# Margin notes: the Néel moment from two coarse grids

The target is the ordered moment per site, $S-\Delta S$, of the spin-½ square-lattice Heisenberg antiferromagnet at zero temperature. In linear spin-wave theory, $\Delta S$ is half the Brillouin-zone average of $f-1$, with $\gamma=\tfrac12(\cos k_x+\cos k_y)$. The plotted $\Delta S_N$ replaces that average by a sum over $N\times N$ points.

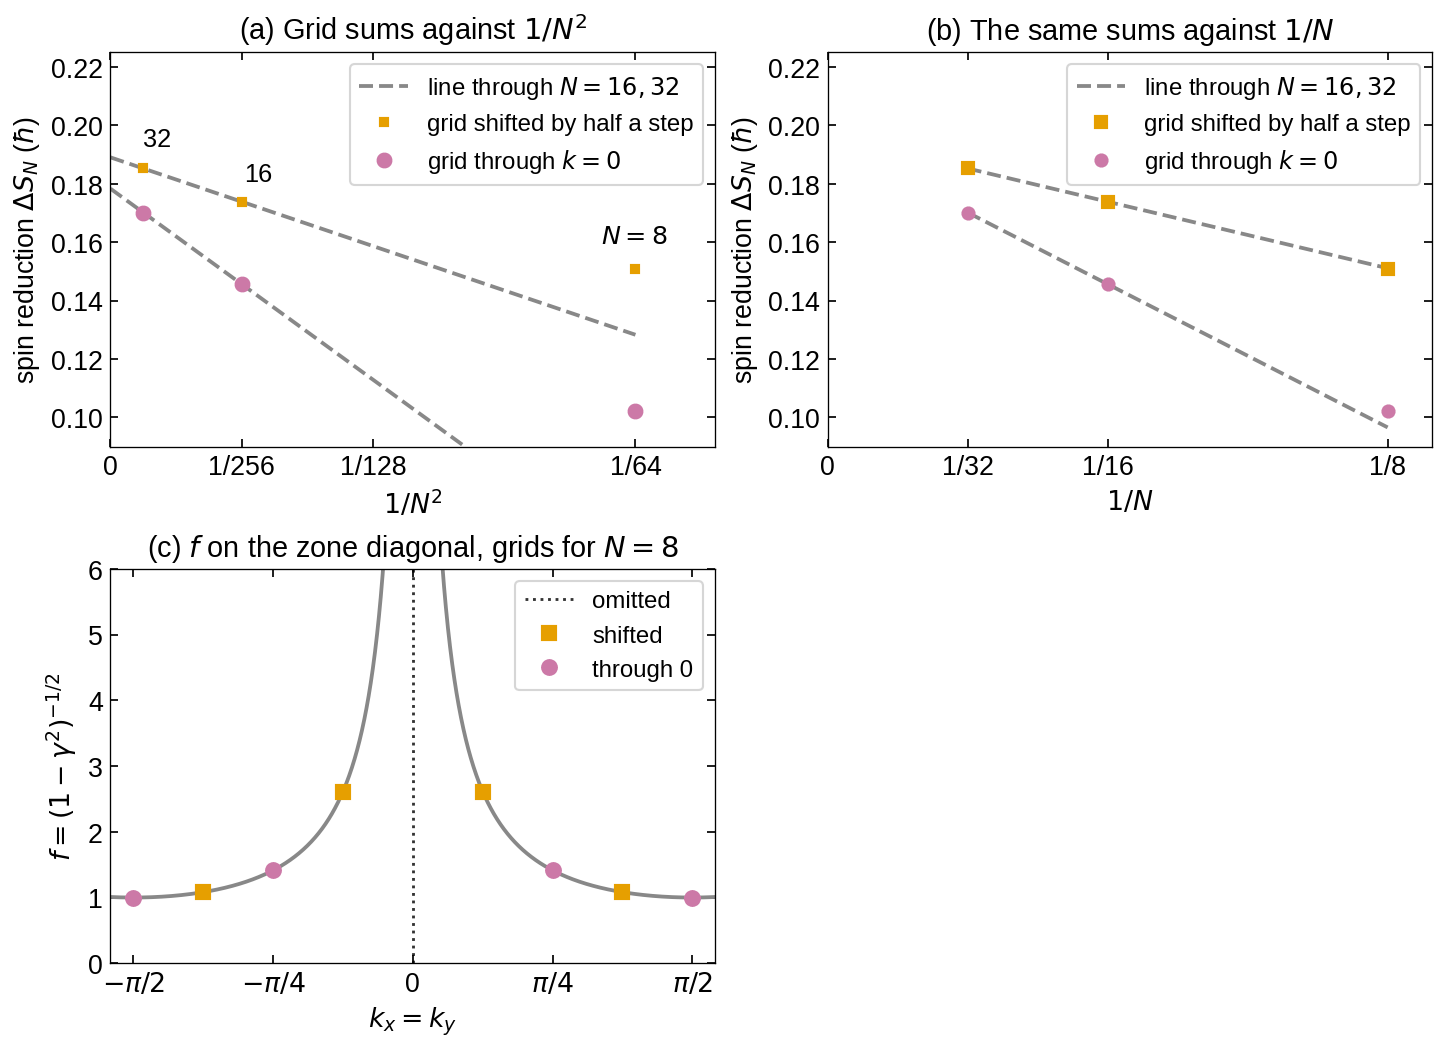

**Panel (a), left axis.** Both grids sample the same integral, so they must share one limit. Compare where the two dashed lines meet the axis: the gap between them rules out a pure $1/N^2$ error at these sizes.

**Panel (c), dotted line.** Near $k=0$, $f\simeq\sqrt2/q$, where $q$ is the distance from that point. The area element makes the integral finite, but a region of radius $h=2\pi/N$ still holds weight $\int_{q<h}d^2q/q\propto h$. The grid cannot resolve this region, so the leading error goes as $1/N$. The same happens at $(\pi,\pi)$, outside the panel.

**Panel (b), upper line.** The position $1/32$ lies midway between $1/16$ and 0. Read the rise between the two left-hand squares and add it once more to the leftmost one. This is your $\Delta S$. The square at $N=8$, which was not used to draw the line, shows how far to trust it.

**Panel (b), lower right.** Here the $N=8$ circle sits above its line. The circles therefore follow a curve that bends upward, and a straight extension to the axis ends too low. The cause is a term $+1/N^2$, left by omitting the two singular points. Extrapolating from $N=16$ and 32 then falls short by $1/(2\cdot16^2)\approx0.002$. Add this, and the circles should agree with the squares within your reading error.

**Off the plot.** Subtract your $\Delta S$ from ½. The moment should come out close to $0.30\,\hbar$. Quantum fluctuations remove about two fifths of the spin, a large share for a theory that assumes small deviations; higher orders in $1/S$ are not included.